# How much current does one better spot buy?

A silicon transistor channel, 2 µm long and 10 µm wide, acts as a uniform resistive sheet between two contacts held at a fixed voltage $V$. In a model calculation, one disc midway across the width is made to conduct 1% better. The maps and curves show the first-order response in the middle 2 µm of the width; $L$ is the channel length, so $V/L$ is the undisturbed field.

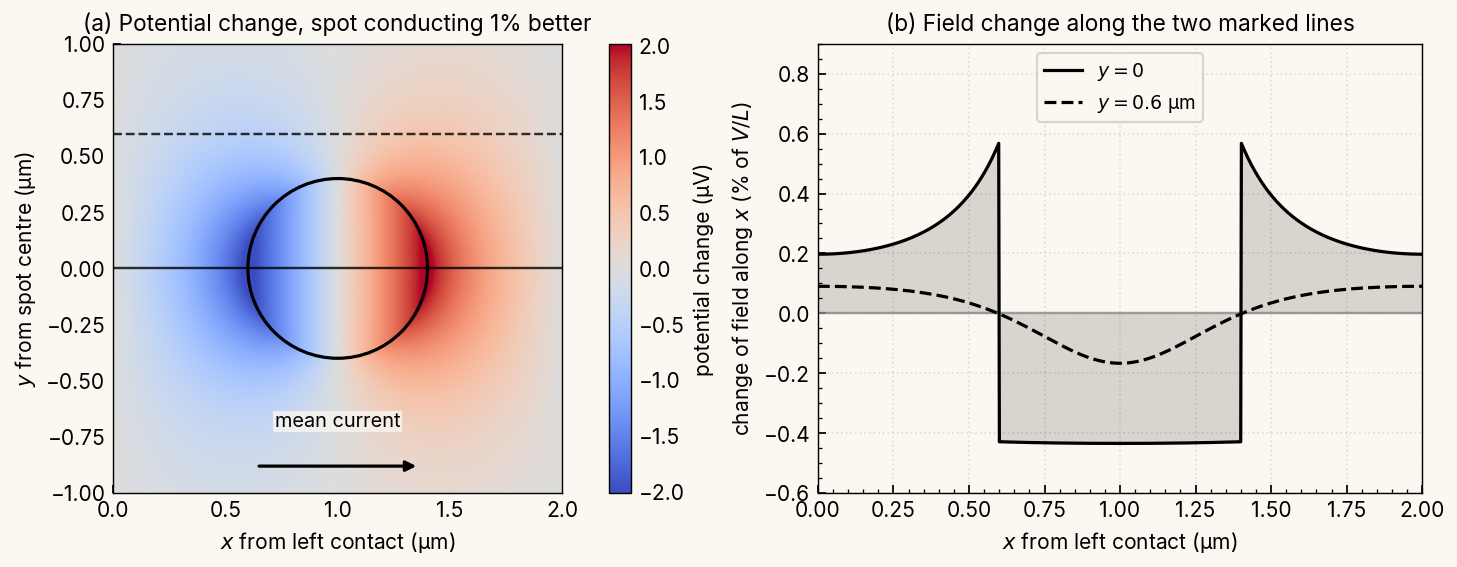

**The disc covers 2.5% of the channel area. By how much does the total current rise?**

- **A.** 0.0035%
- **B.** 0.014%
- **C.** 0.025%
- **D.** 0.20%

## Answer: C

**Start at the contacts in panel (a).** The potential change is zero along both the left and right edges. Whatever the field gains on one stretch of a line between the contacts, it must lose on another.

**The solid curve in (b) shows that balance through the disc.** The shaded areas above and below zero cancel. The curve also shows how the current responds locally: add the 1% gain in conductivity to the negative plateau, and you get the height of the peaks just outside. The current density is therefore continuous where the line enters and leaves the disc.

**The dashed curve extends the balance to a line that misses the disc.** Its positive and negative areas cancel too. The field change thus averages to zero over the whole channel.

To first order, the relative change in current density along $x$ is the conductivity change plus the field change. Every cross-section carries the same total current, so averaging over the channel area gives the change in that current. Only the conductivity term survives:

$$\frac{\delta I}{I}=0.025\times1\%=0.025\%.$$

The field rearrangement, though plainly visible, leaves no first-order trace in the total. A small disc of the same area elsewhere in the channel would count equally.

## Why the others fail

- **A** counts only the extra heat released in the disc. Power varies as field squared, so the plateau enters twice: subtract double its depth from 1%, then multiply by 0.025. But the dissipation outside changes as well, and including it restores C.
- **B** multiplies the rise in current density inside the disc, equal to the peak height in (b), by the disc's share of the area. It leaves out the surroundings, whose average contribution supplies the missing 0.011%.
- **D** takes the solid curve's value at a contact and applies it to the full width. Compare the dashed curve at the same contact: only 0.6 µm to the side, the rise is already less than half as large.